Global error of Verlet: a wrong attempt and its repair

The attempt in section 2 is wrong, and so is its answer. In it I carry a short-time error bound out to about ten Lyapunov times and conclude that a proton is reflected by a pair of gold atoms, although it passes between them. The faulty line is (11). Lines (1) to (9) are sound, and I use them again in the repair.

1. The model and the question

I treat the proton as a classical, nonrelativistic particle of mass m. Two gold nuclei, of charge number Z = 79, are held fixed at x = 0, y = ±b. Each repels the proton with the screened Coulomb potential Zq² exp(−r/s)/(4πε₀r), where q is the elementary charge and r the distance from the nucleus. The half separation b = 1.5 Å and the screening length s = 0.3 Å are assumed parameters, so all numbers below belong to this model.

The proton moves along the x axis. There the transverse forces cancel, and the problem is one-dimensional. With κ = b/s and ρ = √(1 + x²/b²), the potential energy is

V(x) = V₀ exp[−κ(ρ − 1)]/ρ,   V₀ = 2Zq² exp(−κ)/(4πε₀b).   (1)

This is a barrier of height V₀ = 10.22 eV with its top at x = 0. A prime will mean d/dx. The acceleration a = −V′/m is

a(x) = λ²x (1 + κρ) exp[−κ(ρ − 1)]/[(1 + κ)ρ³],   λ² = (1 + κ)V₀/(mb²).   (2)

Near the top, a = λ²x to first order in x, so the separation of two neighbouring paths is a combination of exp(λt) and exp(−λt). I call 1/λ = 1.96 fs the Lyapunov time.

A Lipschitz constant of a is a number L such that |a(x) − a(X)| ≤ L|x − X| for any two points x and X of the interval in use. A numerical search of |x| ≤ 2b finds a′ between −0.371 λ² and λ², with the upper value at x = 0. On that interval, which contains the true and the computed path of these notes, I can therefore take L = λ² = 0.261 fs⁻².

At t = 0 the proton is at x₀ = −b and moves towards the gap with energy E = V₀ + W, where W = 5 meV. Its velocity v obeys

v² = 2[E − V(x)]/m,   (3)

which gives v₀ = 0.422 Å/fs at the launch. Differentiating d²x/dt² = a(x) twice along the path gives

d³x/dt³ = a′v,   d⁴x/dt⁴ = a″v² + a′a.   (4)

By (3), the fourth derivative is a function of position. Its largest modulus on |x| ≤ b, which contains the true path over the time of interest, is M₄ = 0.0357 Å/fs⁴, reached at |x| = 0.662 Å.

My question is where the proton is at T = 20 fs, to within a tolerance Δ = 0.1 Å.

2. The attempt (wrong)

I write x(t) for the true path, xₙ for the computed position at tₙ = nh, and eₙ = xₙ − x(tₙ) for the global error. The Verlet recurrence with step h is

xₙ₊₁ − 2xₙ + xₙ₋₁ = h²a(xₙ).   (5)

It needs two starting values. I take the true x₀, so that e₀ = 0, and the cubic Taylor polynomial

x₁ = x₀ + hv₀ + h²a(x₀)/2 + h³a′(x₀)v₀/6.   (6)

Now I put the true path into the left side of (5). The odd Taylor terms cancel, and Taylor's theorem leaves

x(tₙ₊₁) − 2x(tₙ) + x(tₙ₋₁) = h²a(x(tₙ)) + τₙ,   |τₙ| ≤ R = h⁴M₄/12.   (7)

The local error τₙ is h⁴/12 times the fourth derivative at some time between tₙ₋₁ and tₙ₊₁. The same theorem applied to (6) gives |e₁| ≤ h⁴M₄/24 = R/2. Subtracting (7) from (5), I get

eₙ₊₁ − 2eₙ + eₙ₋₁ = fₙ,   fₙ = h²[a(xₙ) − a(x(tₙ))] − τₙ.   (8)

The second difference on the left has the characteristic polynomial z² − 2z + 1 = (z − 1)², with a double root at 1. It is a first difference taken twice, so undoing it takes two summations. The first gives eₙ₊₁ − eₙ = e₁ + f₁ + … + fₙ. The second gives

eₙ = ne₁ + Σₖ (n − k)fₖ,   (9)

where Σₖ, here and below, runs from k = 1 to n − 1. A disturbance at step k thus enters the error at step n with the weight n − k.

The force term in fₙ, the one with the square bracket, is at most h²L|eₙ| in size, and it starts from zero because e₀ = 0. I leave it out. Since Σₖ (n − k) = n(n − 1)/2, what remains of (9) is at most nR/2 + n(n − 1)R/2 = n²R/2. With n = t/h this is the short-time bound

B(t) = h²M₄t²/24.   (10)

The two summations have cost two powers of h, turning a local error of order h⁴ into a global error of order h².

Here comes the wrong step. I intend to use a step with h²L much less than 1. I argue that the force term is then a small fraction of the error at each step, so that it can be left out for the whole run, and I write

|eₙ| ≤ B(tₙ) for all tₙ ≤ T.   (11, wrong)

Setting B(T) ≤ Δ gives h ≤ √(24Δ/M₄)/T = 0.410 fs. I choose 50 steps of h = 0.400 fs. Then h²L = 0.0418, which is small as intended, and B(T) = 0.0951 Å, which is inside the tolerance.

I run (5) and (6). The computed proton slows down as it climbs the barrier and reaches its largest position, x₂₅ = −0.0262 Å, at t = 10 fs. It then slides back and ends at x₅₀ = −1.39 Å.

Wrong answer: the proton is reflected, and at time T it is at −1.39 Å, with an error of at most 0.0951 Å.

3. The symptom

The answer contradicts energy conservation. Since E exceeds the maximum of V, equation (3) gives v² ≥ 2W/m > 0 everywhere. The velocity cannot change sign, and x(t) increases throughout the motion.

My error bars are too narrow to absorb this. If (11) held at steps 25 and 50, the true displacement between those times would satisfy

x(T) − x(t₂₅) ≤ x₅₀ − x₂₅ + B(t₂₅) + B(T) = −1.25 Å.

The right side is negative and the left side is positive. So (11) is false at one of the two steps at least, and I know this without a reference solution.

To see where it fails, I obtain the true path from (3) by quadrature,

t = ∫ dX/v(X), taken from x₀ to x,   (12)

and solve for x at the times I want. The true proton crosses the top at t = 10.7 fs. In the table, positions, errors and bounds are in Å. The last column is the mended bound C(t), derived below as (16).

n | λt | true x | computed x | size of error | B(t) | C(t)
5 | 1.02 | -0.7430 | -0.7428 | 1.90 × 10⁻⁴ | 9.51 × 10⁻⁴ | 0.00104
10 | 2.04 | -0.2928 | -0.2936 | 7.57 × 10⁻⁴ | 0.00380 | 0.00533
20 | 4.09 | -0.0362 | -0.0432 | 0.00694 | 0.0152 | 0.0525
30 | 6.13 | 0.0133 | -0.0390 | 0.0523 | 0.0342 | 0.417
40 | 8.17 | 0.1405 | -0.2584 | 0.399 | 0.0609 | 3.23
50 | 10.2 | 0.9249 | -1.3915 | 2.32 | 0.0951 | 25.0

The error is below B in the first three rows and above it in the last three. Between steps 20 and 30, while both paths linger near the top, it grows by a factor of 7.54. Over the same interval B grows by 2.25, whereas exp(λt) grows by 7.72. The error is following the exponential instability of the barrier top, and λ does not appear in (10) at all.

4. The faulty line

The faulty line is (11). I judged the force term by comparing h²L|eₙ| with |eₙ|. But the force term is a source in (8), on the same footing as τₙ, and it passes through the same double summation (9).

To measure its effect, I insert an error of the size I claimed, |eₖ| = k²R/2, into the force term and sum it with the weights n − k. Using Σₖ (n − k)k² = n²(n² − 1)/12, I find

Σₖ (n − k) h²L k²R/2 = (n²R/2) × L(tₙ² − h²)/12.   (13)

The first factor on the right is B(tₙ), the part I kept. The second is the relative size of the part I dropped, and it tends to Lt²/12 as h goes to zero at fixed t. The small parameter of (10) is therefore Lt² = (λt)², and a shorter step does not reduce it. The condition h²L ≪ 1 says that one step is short compared with the Lyapunov time. The condition Lt² ≪ 1, which makes the second factor in (13) small, says that the whole run up to time t is short compared with it.

My run has λT = 10.2. The second factor in (13) is then 8.70, so the estimate of the dropped part exceeds the part I kept. That enlarged error feeds the force term in turn, so I have to keep the feedback to all orders.

5. The mended derivation

My premises are that x(t) has a continuous fourth derivative bounded by M₄ up to time T, that a has the Lipschitz constant L on an interval containing both paths, and that the run starts from the true x₀ and from (6). Taking moduli in (9), now with the force term kept, gives

|eₙ| ≤ nR/2 + Σₖ (n − k)(h²L|eₖ| + R).

Let Dₙ be the sequence that satisfies this relation with equality, starting from D₀ = 0 and D₁ = R/2. The weights n − k are positive, and the sum contains earlier steps alone. If |eₖ| ≤ Dₖ for all k < n, it follows that |eₙ| ≤ Dₙ, so by induction this holds at every step. Taking the second difference undoes the double sum:

Dₙ₊₁ − 2Dₙ + Dₙ₋₁ = h²L Dₙ + R.   (14)

The constant −R/(h²L) is a particular solution. The homogeneous equation has the characteristic polynomial z² − (2 + h²L)z + 1. The force term has split the double root at 1 into the pair exp(θ) and exp(−θ), where

cosh θ = 1 + h²L/2,   that is,   θ = 2 arsinh(h√L/2).

The solution with the required starting values is

Dₙ = [R/(h²L)] (cosh nθ − 1).   (15)

It vanishes at n = 0, and at n = 1 it equals [R/(h²L)] × h²L/2 = R/2. Because arsinh u ≤ u for u ≥ 0, I have nθ ≤ √L tₙ. Inserting R = h⁴M₄/12 gives the mended result:

|eₙ| ≤ C(tₙ),   C(t) = [h²M₄/(12L)] [cosh(√L t) − 1].   (16)

Under the stated premises this holds at every step up to T. At fixed t the global error is still of second order in h. What changes is the dependence on time. With √L = λ, the ratio of the two bounds is

C(t)/B(t) = [sinh(λt/2)/(λt/2)]² = 1 + (λt)²/12 + …   (17)

So B is the first term of the expansion of C in powers of (λt)², and the next term reproduces the feedback found in (13). The ratio is 1.09 at one Lyapunov time and 262 at T. For λt ≫ 1, each further Lyapunov time multiplies C by a factor that approaches exp(1).

The two bounds nearly coincide up to one Lyapunov time and then part, and the actual error climbs through B between t = 8 fs and t = 12 fs, running below C and almost parallel to it. The plot shows B(t), C(t) and the errors from the table on a logarithmic scale, all for my run with h = 0.400 fs. At T only B is still inside the tolerance Δ = 0.1 Å.

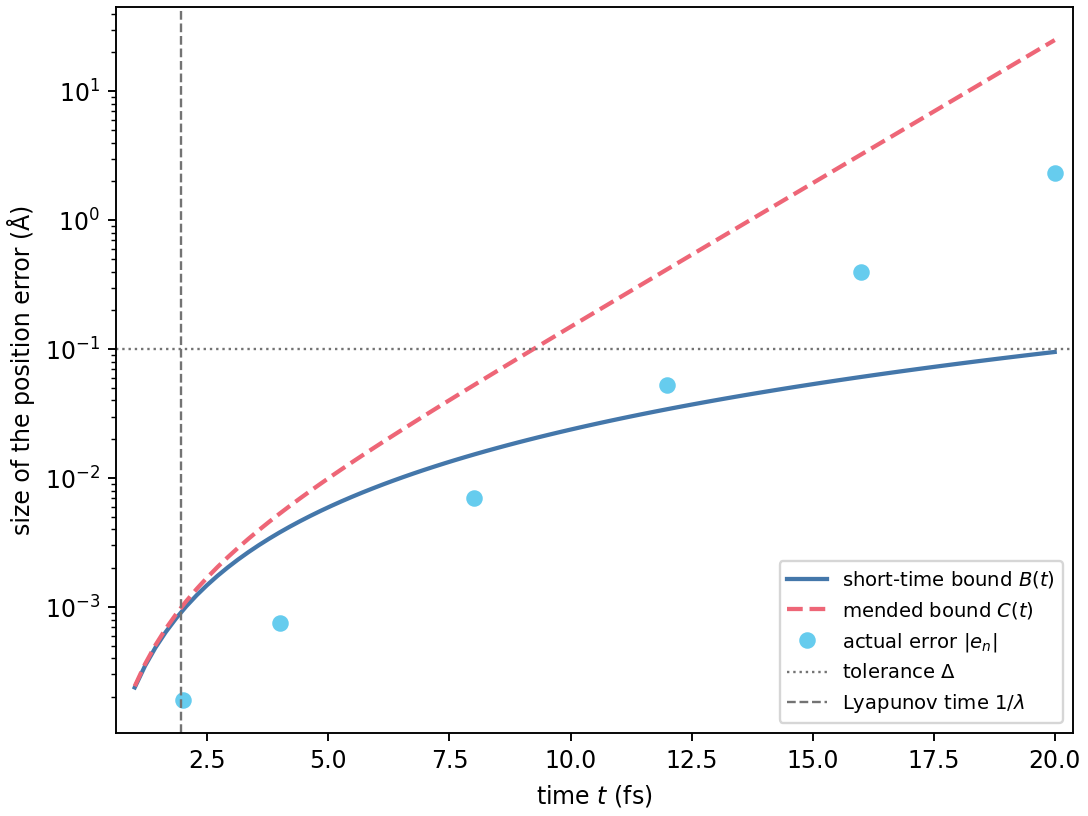

The starting value matters at the same order. Suppose that x₁ carries an extra error of size η, so that D₁ = R/2 + η. This adds to (15) the homogeneous solution η sinh(nθ)/sinh θ. Since sinh θ = h√L √(1 + h²L/4) ≥ h√L, the bound (16) gains at most the term

η sinh(√L t)/(h√L).

At short times this is ηt/h, which is the term ne₁ of (9). A start accurate to O(h³) therefore preserves second order, but its error contributes at order h² and has to be added to (16). Leaving the cubic term out of (6) is such a start, with η = h³|a′(x₀)v₀|/6. With the cubic term included, (16) stands as written.

The constant L does not record the sign of a′, and that sign decides how the double root splits. For a harmonic mode, a = −ω²x, the characteristic polynomial is z² − (2 − h²ω²)z + 1. For hω < 2 its roots lie on the unit circle at exp(±iφ), with sin(φ/2) = hω/2. The computed oscillation has the frequency

φ/h = (2/h) arcsin(hω/2) = ω + ω³h²/24 + O(h⁴),   (18)

so to leading order its phase runs ahead by ω³h²t/24, an amount linear in t.

If I absorb the harmonic force term into the left side of (8), the weight n − k of a local error becomes sin[(n − k)φ]/sin φ. Its modulus is at most n − k, and the weight of e₁ is likewise at most n. For a harmonic mode (11) is thus true at all times, and a test on such a mode would not have exposed my mistake. For the force a = λ²x of the barrier top, the weight is instead sinh[(n − k)θ]/sinh θ, which is at least n − k and grows exponentially with the age of the local error.

6. The size of the error

Inequality (16) limits the modulus of the error. To get its sign and actual size, I keep the terms of order h² in (8) at fixed t. I replace eₙ by a smooth function e(t), the square bracket by a′e, and τₙ by h⁴/12 times the fourth derivative. The result is

d²e/dt² = a′e − (h²/12) d⁴x/dt⁴.   (19)

Both e and de/dt vanish at t = 0 to this order, because e₀ = 0 and e₁ is of order h⁴.

To first order in e, the energy error is δE = m(v de/dt − ae). Its time derivative is mv(d²e/dt² − a′e), which by (19) equals −(mh²/12) v d⁴x/dt⁴. This is a total derivative. If I define

G = a′v² − a²/2,

then dG/dt = a″v³ + a′av, and by (4) that is v d⁴x/dt⁴. Writing G₀ for the value of G at the launch, I integrate and get

δE = (mh²/12)(G₀ − G).   (20)

At the launch G₀ = −0.0103 Å²/fs⁴. At the top a = 0 and a′ = λ², so G = 2λ²W/m there. For my step, (20) gives δE = −14.4 meV at the top. The run itself, with the velocity at step 25 taken as (x₂₆ − x₂₄)/(2h), has an energy error of −14.3 meV at that step.

This explains the false reflection. The energy error is 0.14 percent of E, but it is 2.88 times the margin W by which the proton clears the barrier. The computed proton arrives with too little energy and turns back. Since δE scales as h², to this order it keeps enough energy to pass when h < 0.236 fs. These figures belong to the launch at x₀ = −b, which fixes G₀ in (20).

The position error follows from one more integration. Since v de/dt − ae = v² d(e/v)/dt and dt = dx/v, equation (20) gives

e = (h²v/12) ∫ [(G₀ − G)/v³] dX, taken from x₀ to x(t),   (21)

where G and v under the integral are evaluated at X. The factor 1/v³ gives the most weight to the slow passage over the top. At step 20, (21) gives −0.00699 Å, against −0.00694 Å from the run. At step 30 it gives −0.0529 Å, against −0.0523 Å. The leading term in h² thus accounts for the error at a time when (11) has already failed.

At time T, the true position from (12) is +0.925 Å, and my attempt gave −1.39 Å. The attempt is off by 2.32 Å, which is 24.4 times the error I claimed, and it puts the proton on the wrong side of the gold atoms. The mended bound for that run is C(T) = 25.0 Å. It contains the actual error, and it is larger than |x₅₀|, so it would have told me that the run gives no guarantee even of the sign of x(T).

To guarantee the tolerance I require C(T) ≤ Δ, which means

h ≤ √{12LΔ/(M₄[cosh(λT) − 1])} = 0.0253 fs.   (22)

This limit is shorter than the one I drew from (11) by a factor of 16.2, the square root of the ratio (17) at T. It calls for 790 steps in place of 50. By induction on n, such a run stays within Δ of the true path and hence inside |x| ≤ 2b, where my value of L applies. For that run, (21) gives an error of −0.0081 Å at T, inside the tolerance.

Mended answer: the proton passes between the two gold atoms at t = 10.7 fs and is at x = +0.925 Å at T = 20 fs. A Verlet run of 790 steps, started with (6), is guaranteed by (16) to find that position to within 0.1 Å.